# Minimal-basis polarisability as a systematic error

A bond built from two s orbitals responds to an electric field by moving charge from one atom to the other. This guide derives its polarisability twice, for one H₂ unit and for a chain of such units. The first route minimises an energy, and the second solves an equation of motion. Each route also compares the result with that of the same electrons in a complete basis. At every **Predict**, write down an answer before reading on.

## The model

We use SI units, with elementary charge $e>0$, electron mass $m$ and $\kappa=e^2/4\pi\varepsilon_0$. One unit has two cores of charge $+e$, fixed on the $z$ axis at $-R/2$ (atom A) and $+R/2$ (atom B). It holds two electrons and one real s orbital per atom, $\chi_A$ and $\chi_B$.

Neglect of diatomic differential overlap (NDDO) treats these orbitals as orthonormal and drops products of orbitals on different atoms from the repulsion and dipole integrals. The remaining parameters, taken to be independent of the field, are:

- the one-centre repulsion $g=(AA|AA)$;
- the two-centre repulsion $\gamma=(AA|BB)$, with $0<\gamma<g$;
- the diagonal one-electron element $U-\gamma$, where $U$ belongs to the atom itself and $-\gamma$ is the attraction to the other core;
- the resonance integral $b<0$, which is the off-diagonal one-electron element.

Both electrons occupy one spatial orbital, as in restricted Hartree–Fock theory. A uniform field $\boldsymbol{\mathcal E}$ adds $e\boldsymbol{\mathcal E}\cdot\mathbf r$ to the energy of each electron. Along a principal axis the polarisability is defined by the induced dipole, $\mu=\alpha\mathcal E$, to first order. It is called *coupled* when the electron repulsion is evaluated with the polarised density.

> **Predict.** Which matrix elements of $\mathbf r$ survive in NDDO, and which of them does this basis possess?

Without two-centre products, an element of $\mathbf r$ is either the position of an atom or a one-centre element of the displacement from its nucleus. Among s and p functions, parity restricts the second kind to s–p pairs. A field can therefore drive charge flow between atoms and one-centre sp mixing. Our basis has no p function, so

$$z_{AA}=-\frac R2,\qquad z_{BB}=\frac R2,\qquad z_{AB}=0,\qquad x_{\mu\nu}=y_{\mu\nu}=0. \tag{1}$$

**The chain.** Identical units lie along the $z$ axis with period $a>R$. There is no resonance integral between units, and each keeps its two electrons in an orbital of its own. Atoms of different units interact as point charges.

**The reference.** To define an error, take the same nuclei and their $N$ electrons with the nonrelativistic Coulomb Hamiltonian $H_0$ in a complete basis. This may be one unit or a finite chain. We assume a real, nondegenerate, bound ground state $\Psi_0$ of energy $E_0$, and write $X=\sum_i x_i$. Reflection in the plane $x=0$ gives $\langle X\rangle=0$. The mean square $\langle X^2\rangle$ is positive, because a normalised wavefunction cannot be confined to the surface $X=0$.

## Route 1: minimise the energy

### Describe the bond by its polarity

Up to an overall phase, any normalised orbital in this basis can be written as

$$\phi=\sqrt{\frac{1+q}{2}}\;\chi_A+e^{i\delta}\sqrt{\frac{1-q}{2}}\;\chi_B,\qquad -1\le q\le1 .$$

Double occupation puts $1+q$ electrons on A and $1-q$ on B. The net atomic charges are $-eq$ and $+eq$, so the dipole along $z$ is $\mu=eRq$.

For a field along $z$, equation (1) gives the one-electron energy of the pair:

$$2(U-\gamma)-2|b|\sqrt{1-q^2}\,\cos\delta-eR\mathcal E q .$$

The repulsion does not depend on $\delta$, so the minimum has $\delta=0$.

> **Predict.** Polarising the bond makes it more likely that both electrons are on the same atom. Does the extra repulsion involve $g$, $g+\gamma$ or $g-\gamma$?

Each electron is on A with probability $(1+q)/2$ and on B with probability $(1-q)/2$. They share an atom with probability $(1+q^2)/2$ and are on different atoms with probability $(1-q^2)/2$. The repulsion is

$$g\,\frac{1+q^2}{2}+\gamma\,\frac{1-q^2}{2}=\frac{g+\gamma}{2}+\frac{g-\gamma}{2}\,q^2 .$$

The difference appears because each gain in same-atom probability is a loss in different-atom probability. Collecting all terms independent of $q$, including the core repulsion, into $E_c$ gives

$$E(q)=E_c-2|b|\sqrt{1-q^2}+\frac{g-\gamma}{2}\,q^2-eR\mathcal E q . \tag{2}$$

### Find the minimum

The second derivative, $2|b|(1-q^2)^{-3/2}+g-\gamma$, is positive. The first derivative runs from $-\infty$ to $+\infty$ across the interval. There is thus a single minimum, at

$$\frac{2|b|\,q}{\sqrt{1-q^2}}+(g-\gamma)\,q=eR\mathcal E . \tag{3}$$

To first order in the field, $Kq=eR\mathcal E$, where the stiffness against charge flow is

$$K=2|b|+g-\gamma .$$

Its first part is the cost of weakening the bond, and its second is the cost of added repulsion.

> **Predict.** Turn the field perpendicular to the bond. Which term of (2) changes?

By (1) the last term disappears and nothing replaces it. The minimum stays at $q=0$, and no orbital of this basis has a transverse dipole. With $\mu=eRq$ for the axial field, we obtain

$$\boxed{\alpha_\parallel=\frac{e^2R^2}{2|b|+g-\gamma},\qquad \alpha_\perp=0 .} \tag{4}$$

In atomic units the numerator is $R^2$. Substituting $q=eR\mathcal E/K$ into the quadratic expansion of (2) gives the induction energy, the second-order change of energy in the field, as $-\tfrac12\alpha_\parallel\mathcal E^2$.

### Join the units into a chain

> **Predict.** The induced dipoles lie head to tail. Do the neighbours stiffen or soften each bond?

Two units $j$ periods apart, with polarities $q$ and $q'$, have two like pairs of atoms at distance $ja$ and unlike pairs at $ja+R$ and $ja-R$. Their interaction is $J_jqq'$, with

$$J_j=\kappa\left(\frac{2}{ja}-\frac1{ja+R}-\frac1{ja-R}\right)=-\frac{2\kappa R^2}{ja\,(j^2a^2-R^2)} .$$

This is negative, so the neighbours soften the bond. To second order the energy of the chain, less a constant, is

$$\sum_n\left(\tfrac12Kq_n^2-eR\mathcal E q_n\right)+\sum_n\sum_{j\ge1}J_j\,q_nq_{n+j} .$$

Define $\Lambda=-2\sum_{j\ge1}J_j$ and $\xi=R/a$. The digamma function obeys $\psi(1+\xi)-\psi(1)=\sum_{j\ge1}[1/j-1/(j+\xi)]$, and using this for both signs of $\xi$ gives

$$\Lambda=\frac{2\kappa}{a}\left[2\psi(1)-\psi(1+\xi)-\psi(1-\xi)\right]>0 . \tag{5}$$

Since $|q_nq_{n+j}|\le(q_n^2+q_{n+j}^2)/2$, the quadratic part of the energy is at least $\tfrac12(K-\Lambda)\sum_nq_n^2$. For $\Lambda<K$ the second-order energy therefore has a unique minimum, which in the infinite chain shares the periodicity of the units. With all $q_n=q$ the energy per unit is $\tfrac12(K-\Lambda)q^2-eR\mathcal E q$. Minimising it gives the polarisabilities per unit:

$$\alpha_\parallel^{\rm ch}=\frac{e^2R^2}{K-\Lambda},\qquad \alpha_\perp^{\rm ch}=0 . \tag{6}$$

The transverse value is zero for a chain of any length, because every atom lies on the axis.

### Compare with the reference

> **Predict.** What is the simplest change of $\Psi_0$ that moves charge sideways, and can it lower the energy in a transverse field?

Try the first-order correction $\Phi=-\lambda X\Psi_0$, which for $\lambda>0$ moves electrons towards negative $x$. Hylleraas's variational principle states that the second-order energy of a ground state under the perturbation $e\mathcal EX$ satisfies

$$E^{(2)}\le\langle\Phi|H_0-E_0|\Phi\rangle+2e\mathcal E\,\langle\Phi|X|\Psi_0\rangle$$

for any real trial function $\Phi$ of finite energy. For a local potential and a real multiplier $v$, integration by parts gives

$$\langle v\Psi_0|H_0-E_0|v\Psi_0\rangle=\frac{\hbar^2}{2m}\sum_i\left\langle|\nabla_iv|^2\right\rangle .$$

With $v=-\lambda X$, each electron contributes $\lambda^2$ to the sum. Hence

$$E^{(2)}\le\frac{N\hbar^2}{2m}\lambda^2-2e\mathcal E\langle X^2\rangle\lambda .$$

The right side is smallest at $\lambda=2me\mathcal E\langle X^2\rangle/N\hbar^2$, where it equals $-2me^2\mathcal E^2\langle X^2\rangle^2/N\hbar^2$. Writing $E^{(2)}=-\tfrac12\alpha_\perp^{\rm ref}\mathcal E^2$ gives

$$\boxed{\alpha_\perp^{\rm ref}\ge\frac{4me^2\langle X^2\rangle^2}{N\hbar^2}>0 .} \tag{7}$$

Multiplying an s orbital on the axis by $x$ produces a function of $p_x$ symmetry. The correction that lowers the reference energy is thus one that the two-s basis cannot represent.

## Route 2: follow the density matrix in time

This route uses no energy minimum. We drive the bond at frequency $\omega$, find its steady response and let $\omega$ tend to zero.

### Write the Fock matrix

For orbital coefficients $c_\mu$, define the density matrix by $P_{\mu\nu}=2c_\mu c_\nu^*$. Time-dependent Hartree–Fock theory evolves it by

$$i\hbar\,\dot P=[F,P] .$$

For a field along $z$, the NDDO Fock matrix $F$ has the elements

$$F_{AA}=U-\gamma+\tfrac12gP_{AA}+\gamma P_{BB}-\tfrac12eR\mathcal E,$$

$$F_{BB}=U-\gamma+\tfrac12gP_{BB}+\gamma P_{AA}+\tfrac12eR\mathcal E,$$

$$F_{AB}=F_{BA}^*=b-\tfrac12\gamma P_{AB} .$$

On the diagonal, exchange removes half of the one-centre Coulomb term. Off the diagonal, two-centre exchange adds to the resonance integral.

Expand both matrices in the Pauli matrices, as $P=\mathbb 1+\mathbf u\cdot\boldsymbol\sigma$ and $F=F_0\mathbb 1+\mathbf h\cdot\boldsymbol\sigma$. Then $P_{AA}=1+u_3$, $P_{BB}=1-u_3$ and $P_{AB}=u_1-iu_2$. One doubly occupied orbital corresponds to $|\mathbf u|=1$, and the dipole is $\mu=eRu_3$. The Fock elements give

$$\mathbf h=\left(-|b|-\tfrac12\gamma u_1,\;\;-\tfrac12\gamma u_2,\;\;\left(\tfrac12g-\gamma\right)u_3-\tfrac12eR\mathcal E\right).$$

The identity $[\mathbf h\cdot\boldsymbol\sigma,\mathbf u\cdot\boldsymbol\sigma]=2i(\mathbf h\times\mathbf u)\cdot\boldsymbol\sigma$ turns the equation of motion into a precession:

$$\hbar\,\dot{\mathbf u}=2\,\mathbf h\times\mathbf u .$$

Without a field, $\mathbf u=(1,0,0)$ is stationary. It is antiparallel to $\mathbf h$, so the occupied orbital is the lower eigenvector of $F$. The gap between the orbital energies is $2|\mathbf h|=2|b|+\gamma$.

> **Predict.** Will this gap be the denominator of the coupled polarisability? Look for a part of $\mathbf h$ that exerts no torque.

If the repulsion terms were frozen at their field-free values, a static field would tilt $\mathbf h$ to $(-|b|-\gamma/2,\,0,\,-eR\mathcal E/2)$. The antiparallel $\mathbf u$ would give the *uncoupled* polarisability

$$\alpha_\parallel^{\rm unc}=\frac{e^2R^2}{2|b|+\gamma} .$$

In the coupled problem those terms follow $\mathbf u$. Separate the part of $\mathbf h$ that lies along $\mathbf u$:

$$\mathbf h=-\tfrac12\gamma\,\mathbf u+\left(-|b|,\;0,\;\tfrac12w\right),\qquad w=(g-\gamma)u_3-eR\mathcal E .$$

The first term drops out of the cross product, which leaves

$$\hbar\dot u_1=-wu_2,\qquad \hbar\dot u_2=wu_1+2|b|u_3,\qquad \hbar\dot u_3=-2|b|u_2 . \tag{8}$$

### Linearise and solve

The components $u_2$ and $u_3$ are of first order in the field. Because $|\mathbf u|=1$, we have $u_1=1$ to that order.

> **Predict.** What kind of equation for $u_3$ results when $u_2$ is eliminated?

Differentiate the last equation of (8) and insert the second. The result is a driven harmonic oscillator:

$$\hbar^2\ddot u_3+2|b|\,(2|b|+g-\gamma)\,u_3=2|b|\,eR\,\mathcal E(t) .$$

Its natural frequency satisfies $\hbar^2\omega_0^2=2|b|(2|b|+g-\gamma)$. For a field proportional to $\cos\omega t$, with $\omega\ne\omega_0$, the solution at the driving frequency gives

$$\alpha_\parallel(\omega)=\frac{2|b|\,e^2R^2}{2|b|(2|b|+g-\gamma)-\hbar^2\omega^2} . \tag{9}$$

As $\omega\to0$ the factor $2|b|$ cancels, leaving $e^2R^2/(2|b|+g-\gamma)$. A transverse field does not enter $F$ at all, by (1), so $\alpha_\perp(\omega)=0$ at every frequency. This reproduces (4). Comparing denominators shows that coupling raises the axial polarisability above the uncoupled value when $g<2\gamma$ and lowers it when $g>2\gamma$.

### Drive the whole chain

In a uniform field, take every unit to move with the same $u_3$. The other units then carry charges $-eu_3$ on their A atoms and $+eu_3$ on their B atoms. Seen from a given A atom, the other A atoms lie at distances $ja$ on both sides, and the B atoms of the other units at $ja+R$ and $ja-R$. The element $F_{AA}$ changes by

$$\kappa u_3\sum_{j\ge1}\left(\frac2{ja}-\frac1{ja+R}-\frac1{ja-R}\right)=-\tfrac12\Lambda u_3 ,$$

where $\Lambda$ stands for the same series as in (5). The element $F_{BB}$ changes by the opposite amount.

> **Predict.** Where does $\Lambda$ enter (8), and what happens when it exceeds $K$?

The difference $F_{AA}-F_{BB}$ changes by $-\Lambda u_3$, so $g-\gamma$ in $w$ becomes $g-\gamma-\Lambda$. The natural frequency now obeys $\hbar^2\omega_0^2=2|b|(K-\Lambda)$, and the static limit of (9) reproduces (6). For $\Lambda>K$ the frequency is imaginary and a small uniform polarity grows exponentially. The unpolarised chain oscillates stably in this mode for $\Lambda<K$.

### Compare with the reference

Equation (9) can be written as $e^2f_\parallel/[m(\omega_0^2-\omega^2)]$. The oscillator strengths of one unit are therefore

$$f_\parallel=\frac{2m|b|R^2}{\hbar^2},\qquad f_\perp=0 .$$

> **Predict.** Can the reference have zero oscillator strength in some direction?

Let its excited states $k$, including the continuum, have excitation energies $\Delta_k>0$ and moments $X_k=\langle k|X|\Psi_0\rangle$. For a local potential, the Thomas–Reiche–Kuhn sum rule says that the strengths $2m\Delta_k|X_k|^2/\hbar^2$ add up to $N$, so the answer is no. This rule, completeness and the static limit of linear response give three sums:

$$\sum_k\Delta_k|X_k|^2=\frac{N\hbar^2}{2m},\qquad \sum_k|X_k|^2=\langle X^2\rangle,\qquad \sum_k\frac{|X_k|^2}{\Delta_k}=\frac{\alpha_\perp^{\rm ref}}{2e^2} .$$

By the Cauchy–Schwarz inequality, the square of the middle sum cannot exceed the product of the outer two:

$$\langle X^2\rangle^2\le\frac{N\hbar^2}{2m}\,\frac{\alpha_\perp^{\rm ref}}{2e^2} .$$

Rearranging gives (7) again, this time without a trial function.

## Why the error is systematic

> **Predict.** Could new parameters, or an orthogonalisation correction, restore the transverse response?

Neither can. The parameters do not appear in the transverse elements of (1). Orthogonalisation forms linear combinations of functions that are symmetric about the axis, and the combinations keep that symmetry. Every matrix element of $x$ between them contains the integral of the cosine of the azimuth over a full turn, which is zero. The transverse perturbation remains the zero matrix, so configuration interaction within this basis also gives $\alpha_\perp=0$.

For a field at angle $\theta$ to the bond, the induction energy is $-\tfrac12\mathcal E^2(\alpha_\parallel\cos^2\theta+\alpha_\perp\sin^2\theta)$. Its error is

$$E_{\rm ind}-E_{\rm ind}^{\rm ref}=\tfrac12\mathcal E^2\left[(\alpha_\parallel^{\rm ref}-\alpha_\parallel)\cos^2\theta+\alpha_\perp^{\rm ref}\sin^2\theta\right].$$

At $\theta=\pi/2$ this is positive for every choice of parameters: the model misses the whole transverse stabilisation. The axial error has no fixed sign, because the choice of $b$, $g$ and $\gamma$ can give $K$ any positive value. If $\alpha_\parallel\le\alpha_\parallel^{\rm ref}$, both the orientational mean $(\alpha_\parallel+2\alpha_\perp)/3$ and the magnitude of the induction energy at every oblique angle are too small. Fitting the mean instead forces $\alpha_\parallel=\alpha_\parallel^{\rm ref}+2\alpha_\perp^{\rm ref}$, which makes the axial response too large and leaves the transverse one at zero.

### A numerical model dielectric

Assume a model unit with $R$ = 0.75 Å, $b$ = −5 eV, $g$ = 13 eV and $\gamma$ = 11 eV. All the following values belong to this model, and polarisabilities are quoted as volumes $\alpha/4\pi\varepsilon_0$.

The stiffness is $K$ = 12 eV. The coupled axial polarisability is 0.675 Å³, larger than the uncoupled 0.386 Å³, and the orientational mean is 0.225 Å³. The resonance lies at $\hbar\omega_0$ = 11.0 eV and has strength $f_\parallel$ = 0.738, below the sum-rule total of 2.

For a two-electron reference with an assumed $\langle X^2\rangle$ = 0.4 Å², equation (7) gives a transverse polarisability of at least 0.605 Å³. The two transverse directions then contribute at least 0.403 Å³ to its mean, which is more than the whole mean of the two-s unit. A transverse field of 1 V/nm stabilises this reference by at least 0.210 meV in second order and the two-s unit by nothing.

The stabilisation $-E_{\rm ind}$ of the two-s unit in a field of 1 V/nm is plotted against the angle $\theta$, together with the lower bound that the transverse term alone sets on the reference, from (7) with $\langle X^2\rangle$ = 0.4 Å². The two-s curve falls to zero as $\cos^2\theta$, while the bound rises as $\sin^2\theta$. Beyond their crossing at 47°, the two-s unit is stabilised too little whatever the axial polarisability of the reference.

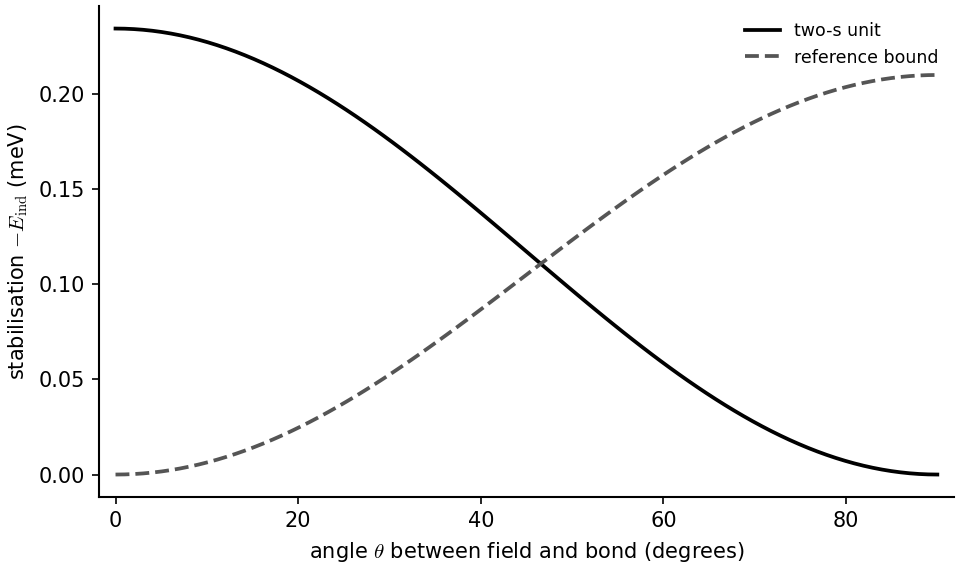

To form a dielectric, place parallel chains with one chain per assumed cross-section $S$ = 9 Å². Let each chain feel the macroscopic field and its own charges, with no further coupling between chains. The polarisation is $\mu/aS$, so the relative permittivities are

$$\varepsilon_\parallel=1+\frac{\alpha_\parallel^{\rm ch}}{\varepsilon_0aS},\qquad \varepsilon_\perp=1 .$$

The three assumed periods below all satisfy $\Lambda<K$.

| $a$ (Å) | $\Lambda$ (eV) | $\alpha_\parallel^{\rm ch}/4\pi\varepsilon_0$ (Å³) | $\varepsilon_\parallel$ | $\varepsilon_\perp$ |
|---|---|---|---|---|
| 2.5 | 2.70 | 0.871 | 1.49 | 1 |
| 3 | 1.53 | 0.773 | 1.36 | 1 |
| 5 | 0.318 | 0.693 | 1.19 | 1 |

Shortening the period increases the axial response. Across the chains, the model dielectric has the permittivity of vacuum at every period.

## What each route assumes

**Both routes** assume fixed nuclei, one s orbital per atom, the NDDO integrals, field-independent parameters with $b<0$ and $g>\gamma$, and one doubly occupied orbital per unit. Both define the polarisability at first order in a uniform field. For the chain they add point-charge coupling, no resonance integral between units, infinite length and $\Lambda<K$.

**Route 1** assumes a static field and takes the state to be the minimum of the restricted energy. It needs no Fock matrix and no law of motion. It proves that the minimum is unique for one unit and that the unpolarised chain is stable against every small pattern of polarities. Its bound on the reference uses Hylleraas's principle, which needs a ground state, and an integration by parts, which needs a local potential. It uses no excited state.

**Route 2** assumes the time-dependent Hartree–Fock equation, a start from the bonding orbital, and a response at the driving frequency with no free oscillation superposed. In the chain it assumes that all units move together, so it tests the stability of the uniform mode. It yields the resonance frequency and oscillator strength as well as the static limit. Its bound on the reference uses a complete set of states with positive excitation energies and the sum rule for a local potential.

> **Predict.** Do the two routes still agree beyond first order in a static field?

Set the time derivatives in (8) to zero. Then $u_2=0$, and on the bonding branch $u_1=\sqrt{1-u_3^2}$. Dividing the middle equation by $u_1$ gives

$$\frac{2|b|\,u_3}{\sqrt{1-u_3^2}}+(g-\gamma)\,u_3=eR\mathcal E ,$$

which is (3) with $q=u_3$. The stationary state of Route 2 is the minimum of Route 1 at any field strength. The missing transverse response comes from the premise they share, the basis that gives (1).